\section*{Swelling and the retained dose of implanted chlorine}

During chlorine plasma etching of silicon, Cl$^+$ ions come to rest below a surface that is itself moving inward. A simple estimate of the chlorine they leave behind takes the implanted atoms to have no volume. This section removes that assumption.

\subsection*{Where the assumption enters}

Let $z$ be the depth below the moving surface, $J$ the ion flux, and $p(z)$ the range density, with $\int_0^\infty p\,dz=1$ and mean depth $R_p$. Every ion is implanted. Each ion removes $Y$ silicon atoms on average; the implanted chlorine that leaves is not counted in $Y$. Removal occurs at the surface, and chlorine does not diffuse relative to silicon. Define the fraction of ions that stop deeper than $z$,
\begin{equation}
P(z)=\int_z^\infty p(z')\,dz' ,\qquad \int_0^\infty P\,dz=R_p .
\end{equation}

In the frame of the surface, the solid flows toward $z=0$ at speed $w(z)$. In the steady state, the chlorine crossing depth $z$ must equal the chlorine implanted below it:
\begin{equation}
C(z)\,w(z)=J\,P(z).
\end{equation}
The silicon flux is the same at every depth:
\begin{equation}
n_{\mathrm{Si}}(z)\,w(z)=JY .
\end{equation}

The assumption enters next. If chlorine takes up no volume, $n_{\mathrm{Si}}$ equals the density $n$ of pure silicon everywhere, so $w=JY/n$ and
\begin{equation}
C_0(z)=\frac{n}{Y}P(z),\qquad N_0=\int_0^\infty C_0\,dz=\frac{nR_p}{Y}.
\end{equation}

\subsection*{Giving chlorine a volume}

Let a silicon atom occupy the volume $1/n$ and an implanted chlorine atom $\beta/n$. The volumes add, and the solid expands along the surface normal. Then
\begin{equation}
n_{\mathrm{Si}}+\beta C=n .
\end{equation}
Dividing the chlorine balance by the silicon balance gives $C/n_{\mathrm{Si}}=P/Y$. Inserting this ratio into the volume condition yields
\begin{equation}
C(z)=\frac{n}{Y}\,\frac{P(z)}{1+\varepsilon P(z)},\qquad
w(z)=\frac{JY}{n}\,[1+\varepsilon P(z)],\qquad \varepsilon=\frac{\beta}{Y}.
\end{equation}
The added volume makes the solid move faster toward the surface, so each chlorine atom spends less time in the layer.

Here $p(z)$ is held fixed as a function of actual depth. This means that a chlorine atom stops ions as effectively as the silicon that would fill the same volume.

For small $\varepsilon$, use $1/(1+\varepsilon P)=1-\varepsilon P+\dots$ and integrate over depth:
\begin{equation}
N=N_0\,(1-\kappa\varepsilon+\dots),\qquad
\kappa=\frac{1}{R_p}\int_0^\infty P^2\,dz .
\end{equation}
Since $P^2(z)$ is the probability that two independent ions both stop deeper than $z$, $\kappa R_p$ is the mean depth of the shallower of the two. Because $0\le P\le1$, $\kappa$ cannot exceed 1.

The first-order formula also gives a lower bound. From $(1-\varepsilon P)(1+\varepsilon P)\le 1$ it follows that
\begin{equation}
N_0(1-\kappa\varepsilon)\le N\le N_0 .
\end{equation}

\subsection*{Size of the correction}

Take a model range density that vanishes at the surface:
\begin{equation}
p(z)=\frac{z}{a^2}e^{-z/a},\qquad
P(z)=\left(1+\frac{z}{a}\right)e^{-z/a},\qquad R_p=2a .
\end{equation}
Then $\int_0^\infty P^2dz=5a/4$, so $\kappa=5/8$.

For a model of silicon etched by Cl$^+$, assume $n=$ 5 × 10²² cm$^{-3}$, $R_p=$ 2 nm, $Y=$ 4 and $\beta=$ 1.5. These give $\varepsilon=$ 0.375. The results are:

\begin{center}
\begin{tabular}{lcc}
Treatment & Retained dose (cm$^{-2}$) & Change from $N_0$ \\
\hline
No chlorine volume & 2.50 × 10¹⁵ & 0 \\
First correction & 1.91 × 10¹⁵ & −23.4\% \\
Full volume model & 2.04 × 10¹⁵ & −18.3\% \\
\end{tabular}
\end{center}

The last row integrates the full expression for $C(z)$ numerically. The first correction overstates the loss of dose, as the lower bound requires.

The relative retained dose $N/N_0$ is plotted below against $\varepsilon$ for the model range density, with the vertical line marking the table's value, $\varepsilon=$ 0.375. The first correction follows the full volume model at small $\varepsilon$ and falls increasingly below it as $\varepsilon$ grows.

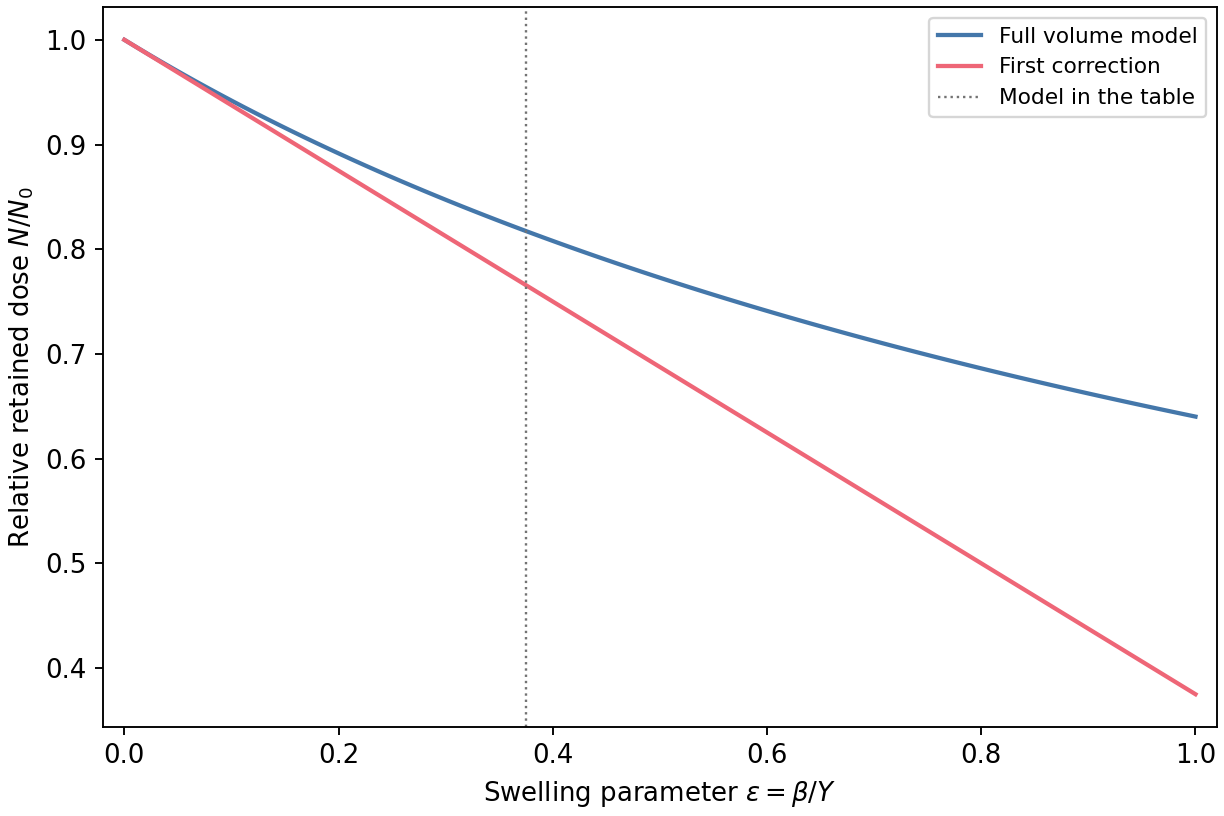

At the surface $P=1$, so the chlorine concentration changes from $n/Y$ to $n/(Y+\beta)$. In the model it falls from 1.25 × 10²² to 9.09 × 10²¹ cm$^{-3}$.

\subsection*{What to correct, and what to leave alone}

The atomic ratio at a given depth needs no correction within these premises:
\begin{equation}
\frac{C(z)}{n_{\mathrm{Si}}(z)}=\frac{P(z)}{Y}.
\end{equation}
Swelling lowers both densities by the same factor. A concentration per unit volume therefore needs the factor $1/(1+\varepsilon P)$, while a chlorine-to-silicon ratio does not.

The dose correction depends on how the range is specified. Suppose instead that $P$ is a fixed function of the silicon traversed, expressed as an equivalent depth $s$ with $n\,ds=n_{\mathrm{Si}}\,dz$, and that the mean of $s$ is $R_p$. Then
\begin{equation}
N=\int_0^\infty \frac{P}{Y}\,n_{\mathrm{Si}}\,dz
=\frac{n}{Y}\int_0^\infty P(s)\,ds=\frac{nR_p}{Y}.
\end{equation}
The original dose returns, although the chlorine is spread over a thicker layer. Before applying the correction, establish whether the range refers to actual depth in the swollen layer or to the amount of silicon traversed.